Tangent construction for a mask facet: the assumption of vertical ions

Problem

At time t = 0 a mask fills the region x ≥ 0, z ≤ 0. The z axis points upward and nothing varies along y. Ions erode the corner between the top (z = 0) and the wall (x = 0) into a facet. The local slope is p = ∂z/∂x = tan θ, so the top has p = 0 and the wall has p = ∞. The point where the facet meets the top is called the top edge, and the point where it meets the wall is called the shoulder.

(a) Derive the tangent construction for vertical ions and show where their direction enters.
(b) Give the ions a small angular spread and find the erosion rate to first order in its variance.
(c) Find the speed of the wall.
(d) Find the first corrections to the motion of the top edge and the shoulder, and to the slopes there.
(e) Evaluate them for a model of a Si₃N₄ mask in a Cl₂/Ar plasma.
(f) Check the values against the unexpanded angular average.

Premises

1. The edge is isolated, and the mask is so thick and wide that the facet reaches no other boundary. Ions travel in straight lines and act where they first strike. There is no reflection, no redeposition and no etching without ions.

2. All ions have the same energy E. Each removes a mean volume Ω(c), where c is the cosine of its angle of incidence measured from the local normal, and these volumes add. With J the ion flux through a horizontal plane, h(c) = JΩ(c) is a speed. The function h is smooth, positive for 0 < c ≤ 1 and zero at c = 0. Its derivative at grazing incidence is h₁ = h′(0).

3. The vertical erosion rate H(p) under vertical ions rises to a single peak at pₘ > 0 and falls beyond it. The chord slope [H(p) − H(0)]/p has its maximum at a single point pₜ, and H″ < 0 for pₜ ≤ p ≤ pₘ.

4. The profile is the viscosity solution of the erosion equation. For a convex body whose erosion rate depends on orientation alone, this solution is given by Hopf's formula: every supporting line of the initial profile moves at the rate belonging to its own slope, and the body is what remains behind all these lines.

A prime denotes the derivative of a function with respect to its own argument, c for h and p for the others.

Solution

(a) Vertical ions

Vertical ions strike a surface of slope p with the cosine c = cos θ = 1/√(1 + p²). Their number per unit time and unit horizontal area is J on every slope. The surface therefore obeys

∂z/∂t + H(∂z/∂x) = 0, with H(p) = h(c).   (1)

The supporting lines of the square corner are z = px with p ≥ 0. After a time t each has sunk by tH(p), so premise 4 gives

z(x, t) = min over p ≥ 0 of [px − tH(p)].   (2)

For x < 0 the bracket falls without limit as p → ∞, because H is bounded. No material lies there, and the wall stays at x = 0.

The flat top, z = −tH(0), survives wherever the line p = 0 is the lowest. This requires px − tH(p) ≥ −tH(0) for every p, which means x ≥ st with

s = max over p > 0 of [H(p) − H(0)]/p.   (3)

Thus s is the horizontal speed of the top edge. Setting the derivative of the chord slope to zero gives

H′(pₜ) = [H(pₜ) − H(0)]/pₜ = s.   (4)

The chord drawn from the point (0, H(0)) touches the graph of H at pₜ: this is the tangent construction. Since s > 0, the tangent point lies on the rising side, pₜ < pₘ.

For 0 ≤ x < st the minimum in (2) lies between pₜ and pₘ. A line with p < pₜ is higher than the line pₜ by at least (pₜ − p)(st − x), by (3). A line with p > pₘ is higher than the line pₘ, because it is steeper and has sunk less. Between the two the bracket is convex in p by premise 3, so the minimum is its stationary point. The facet is

x = tH′(p), z = t[pH′(p) − H(p)], pₜ ≤ p ≤ pₘ.   (5)

Its slope runs from pₜ at the top edge to pₘ at the original wall line, where H′ = 0. The shoulder descends at the speed D = H(pₘ).

The direction of the ions has entered twice. First, it made the angle of incidence of every ion equal to the surface angle θ. Second, it made the flux per unit horizontal area equal to J on every slope. Together these gave H(p) = h(c), which is bounded and so kept the wall at rest.

Formula (2) itself needs a convex body and a rate fixed by the slope. Both survive an angular spread. A point on a convex body is reached by every ion that comes from the front of its tangent plane, so its rate is fixed by its slope. A minimum of linear functions is concave, so the body stays convex. It remains to replace H in (2) by the proper angular average.

(b) The averaged erosion rate

Let an ion move along (a, b, −1), so that a is its tilt across the edge and b its tilt along the edge. Among the ions crossing a horizontal plane, take a and b to be independent Gaussian variables of mean zero and variance σ² each. Angle brackets denote this average. The flux J and the energy E are held fixed as σ changes.

The outward normal of the surface is (−p, 0, 1)/√(1 + p²). With ρ = √(1 + a² + b²), the cosine of the angle of incidence is

μ = c(1 + pa)/ρ.

A strip of surface of horizontal width dx has the height p dx. It intercepts the ions of tilt a that would cross a horizontal plane within the width (1 + pa) dx. The averaged vertical erosion rate is therefore

G(p) = ⟨(1 + pa) h(μ)⟩.   (6)

Ions with 1 + pa < 0 come from behind the surface and do not reach it. We allow for this by setting h = 0 for negative arguments.

At fixed p the fraction of ions with a < −1/p is below exp[−1/(2p²σ²)], which vanishes faster than any power of σ. The cutoff thus contributes nothing to a power series in σ. To second order in the tilts,

μ − c = c[pa − (a² + b²)/2],

h(μ) = h + ch′[pa − (a² + b²)/2] + ½c²p²a²h″,

where h and its derivatives on the right are taken at c. Multiply by 1 + pa and average. Terms of odd order vanish, and ⟨a²⟩ = ⟨b²⟩ = σ². The flux factor pa times the term ch′pa adds σ²p²ch′. The result is

G(p) = H(p) + σ²K(p) + O(σ⁴),   (7)

K = (p² − 1)ch′ + ½p²c²h″.

To express K through H, use dc/dp = −pc³. This gives

H′ = −pc³h′,

(1 + p²)²H″ = p²c²h″ + (2p² − 1)ch′.

Half of the second line equals K + ½ch′, and the first line turns −½ch′ into (1 + p²)H′/(2p). Hence

K(p) = ½(1 + p²)²H″(p) + (1 + p²)H′(p)/(2p).   (8)

The first term comes from the tilt across the edge and the second from the tilt along it. Although the profile does not vary along y, the tilt b contributes, because it changes the angle of incidence. Since H is even in p, H′/p tends to H″(0) as p → 0. The two terms are then equal, and

K(0) = H″(0).

(c) The wall

A line of slope p that sinks at the rate G(p) moves sideways at G(p)/p. The wall speed w is the limit of this ratio as p → ∞. In that limit μ tends to a/ρ, so (6) gives

w = ⟨a h(a/ρ)⟩.

The ions with a > 0 strike the wall near grazing incidence, where h(a/ρ) = h₁a to leading order. Those with a < 0 miss it. The half of the Gaussian with a > 0 contributes σ²/2 to ⟨a²⟩, so

w = ½h₁σ² + O(σ³).   (9)

One factor of σ comes from the flux onto the wall and the other from the yield at grazing incidence. The wall speed is of the same order as the correction in (7) and has to be kept with it.

The wall speed cannot be read from (7). The expression for K in terms of h gives K/p → h₁, which would make w twice the value in (9). The series (7) was taken at fixed p with pσ ≪ 1 and counts ions of both signs of a, whereas the wall has pσ → ∞ and receives one sign.

With G in place of H, the bracket in (2) falls without limit for x < wt. The wall now stands at x = wt.

We must also show that no steep line, for which (7) fails, cuts into the facet. From (6) and the average that defines w,

G(p) − wp − H(p) = ⟨h(μ) − h(c)⟩ + ⟨pa[h(μ) − h(a/ρ)]⟩.

Write μ = (c + a sin θ)/ρ. Then μ − c is of the order of the tilt, and p|μ − a/ρ| ≤ 1 + |a| for every p. Since h has a bounded derivative, both averages are at most of order σ, uniformly in p. For small σ the function G − wp is therefore close to H at all slopes, and its highest peak lies next to pₘ. The lines that form the facet have slopes near the interval from pₜ to pₘ, where (7) applies.

(d) First corrections

Let δ denote the value with spread minus the value for vertical ions, to order σ².

Top edge. Its speed is the maximum of [G(p) − G(0)]/p. By (7) this is the old chord slope plus σ²[K(p) − K(0)]/p. The old chord slope is stationary at pₜ, so a shift of order σ² in the tangent point changes it at order σ⁴. The added term can thus be evaluated at pₜ:

δs = σ²[K(pₜ) − K(0)]/pₜ.   (10)

The new tangent point satisfies G′ = s + δs. Expand the left side about pₜ and use H′(pₜ) = s. This leaves H″(pₜ)δpₜ + σ²K′(pₜ) = δs, so

δpₜ = [δs − σ²K′(pₜ)]/H″(pₜ).   (11)

Shoulder. The facet is (5) with G in place of H, and it ends on the wall at x = wt. Its slope there satisfies G′ = w, so for w > 0 the shoulder no longer corresponds to the peak of the erosion rate. Expanding about pₘ, where H′ = 0, gives the change of the shoulder slope:

δpₘ = [w − σ²K′(pₘ)]/H″(pₘ).   (12)

Putting x = wt in (2) shows that the shoulder descends at the maximum over p of G(p) − wp. The unperturbed function H is stationary at pₘ, so the perturbation can again be evaluated at the old point:

δD = σ²K(pₘ) − pₘw = ½σ²[(1 + pₘ²)²H″(pₘ) − pₘh₁].   (13)

The second form uses (8) and (9). Premise 3 gives H″(pₘ) < 0 and premise 2 gives h₁ ≥ 0. Hence δD is negative for every yield that meets the premises: a small spread slows the descent of the shoulder.

Facet height. At a fixed x inside the facet the bracket in (2) is stationary in p, so

δz = −σ²tK(p),   (14)

where p is the unperturbed slope at that x. The flat top changes by δz = −σ²tH″(0).

None of the corrections contains a term linear in σ. Equations (10) to (14) hold under premises 1 to 4 for the Gaussian spread of part (b), as leading terms for σ ≪ 1 and pₘσ ≪ 1.

(e) Size of the corrections in the model

The Si₃N₄ mask in the Cl₂/Ar plasma is represented by assumed parameters, so the numbers below are the model's and not the material's. Chlorine and argon ions are lumped into one function h, which includes any help they receive from adsorbed chlorine. Its assumed form is

h(c) = R₀(4c − 3c³),

with an assumed rate R₀ = 0.5 nm/s on the flat top under vertical ions. The etch lasts 120 s.

The assumed ion energy is E = 100 eV, and the assumed transverse ion temperature T is given by kT = 0.2 eV, with k the Boltzmann constant. For an ion of mass M, each transverse velocity component has the variance kT/M, and the squared speed is 2E/M. The model takes σ² to be their ratio:

σ² = kT/(2E) = 0.00100.

The mass cancels, so one value serves for all ion species. It corresponds to σ = 0.0316, the tangent of 1.81°.

Inserting h into (1), differentiating and using (8) gives

H = R₀(1 + 4p²)/(1 + p²)^(3/2),

H′ = R₀p(5 − 4p²)/(1 + p²)^(5/2),

H″ = R₀(5 − 32p² + 8p⁴)/(1 + p²)^(7/2),

K = R₀(5 − 18p² + 4p⁴)/(1 + p²)^(3/2),

K′ = R₀p(4p⁴ + 34p² − 51)/(1 + p²)^(5/2).

The single peak lies at pₘ = √5/2, where c = 2/3 and D = 16R₀/9. After division by 1 − c, the tangent condition (4) becomes

9c⁴ + 9c³ − 7c² − 7c + 1 = 0.

Since 0 < pₜ < pₘ, the root must lie between c = 2/3 and c = 1. On that interval the polynomial is convex and goes from negative to positive, so it has one root there, c = 0.8402. This gives pₜ = 0.6455 and s = 0.9008 R₀.

The polynomial in H″ is convex in p² and negative at both pₜ and pₘ. It is therefore negative between them, and premise 3 is met.

The values needed for the corrections, in units of R₀, are:

On the top: K(0) = 5.
At the tangent point: K = −1.07, K′ = −9.77, H″ = −2.05.
At the peak: K = −10/3, K′ = −0.331, H″ = −1.32.
At grazing incidence: h₁ = 4.

Equations (9) to (13) then give

w = 2σ²R₀,

δs = −9.40 σ²R₀, or δs/s = −10.4 σ²,

δD = −(10/3 + √5)σ²R₀, or δD/D = −3.13 σ²,

δpₜ = −0.176 σ², δpₘ = −1.77 σ².

A change of slope is converted to a change of angle by δθ = δp/(1 + p²). At the end of the etch the results are as follows. Each line gives the value for vertical ions and then the correction.

Thickness lost from the top: 60 nm; correction 0.300 nm, or 0.500 %.
Retreat of the top edge: 54.1 nm; correction −0.564 nm, or −1.04 %.
Descent of the shoulder: 107 nm; correction −0.334 nm, or −0.313 %.
Retreat of the wall: zero; correction 0.120 nm.
Facet angle at the top edge: 32.8°; correction −0.00713°.
Facet angle at the shoulder: 48.2°; correction −0.0451°.

Of the three lengths that are nonzero for vertical ions, the retreat of the top edge has the largest relative correction. Both terms in (10) reduce it. The top sits at a local minimum of H, so tilted ions erode it faster, K(0) > 0. The facet erodes more slowly at the tangent point, K(pₜ) < 0. The faster erosion of the top supplies 82 % of δs.

The polynomial in K is also convex in p² and negative at both pₜ and pₘ, so K < 0 along the whole facet. By (14) the facet lies higher than it does under vertical ions, while the top lies lower. At x = st/2 the facet is raised by 0.159 nm.

With σ² = kT/(2E), the relative correction to the edge speed is

δs/s = −5.22 kT/E.

It is independent of R₀ and of the etch time. With the angular form of h held fixed, its magnitude is below 1 % when E exceeds 522 kT.

(f) Check against the unexpanded average

For the model yield the quantity averaged in (6) is

R₀[4c(1 + pa)²/ρ − 3c³(1 + pa)⁴/ρ³].

For the top and the facet we drop the cutoff. The fraction of ions it concerns is below exp[−1/(2p²σ²)], and at p = pₘ the magnitude of this exponent is 400.

Put a = r cos φ and b = r sin φ. The average over φ turns a² into r²/2 and a⁴ into 3r⁴/8, and it removes the odd powers. What remains are the radial integrals

I(j, n) = ∫ r^j (1 + r²)^(−n/2) (r/σ²) exp[−r²/(2σ²)] dr,

taken from 0 to ∞. In terms of these,

G/R₀ = 4c[I(0, 1) + ½p²I(2, 1)] − 3c³[I(0, 3) + 3p²I(2, 3) + (3/8)p⁴I(4, 3)].

For the wall the cutoff is kept, so φ runs over the half circle with a > 0. This gives

w/R₀ = I(2, 1) − (9/16)I(4, 3).

Evaluate the integrals numerically at σ² = 0.00100. Then solve the tangent condition pG′ = G(p) − G(0) for the top edge and G′ = w for the shoulder. Each line below gives the change from the vertical-ion value found in this way, followed by the first-order result.

Thickness lost from the top: 0.2980 nm, against 0.3000 nm.
Retreat of the top edge: −0.5607 nm, against −0.5643 nm.
Descent of the shoulder: −0.3321 nm, against −0.3342 nm.
Retreat of the wall: 0.1195 nm, against 0.1200 nm.
Slope at the top edge: −1.755 × 10⁻⁴, against −1.763 × 10⁻⁴.
Slope at the shoulder: −0.001773, against −0.001770.

All six pairs agree within 1 % of the correction itself.

The first-order term K(p) is compared in the figure with the unexpanded (G − H)/σ², both in units of R₀, at the model's σ² = 0.00100 and at the larger variance σ² = 0.0200. At the model's variance the two nearly coincide at all slopes shown, while at the larger one the terms of higher order become visible. The correction changes sign below pₜ, so the spread erodes the top faster and the whole facet, from pₜ to pₘ, more slowly.

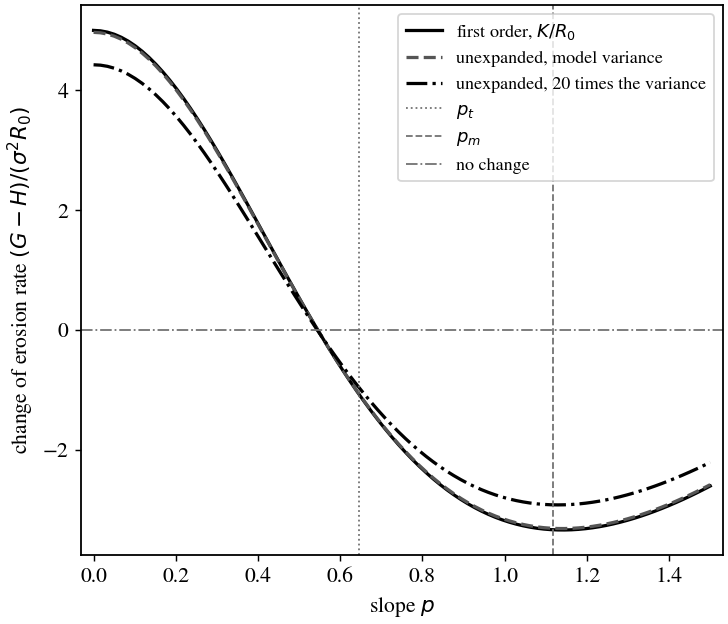

The remainder left by (10) is of order σ⁴, so dividing σ² by 4 should divide it by about 16. Repeating the evaluation with a quarter of the variance reduces the remainder from 6.06 × 10⁻⁵ R₀ to 3.81 × 10⁻⁶ R₀, a factor of 15.9.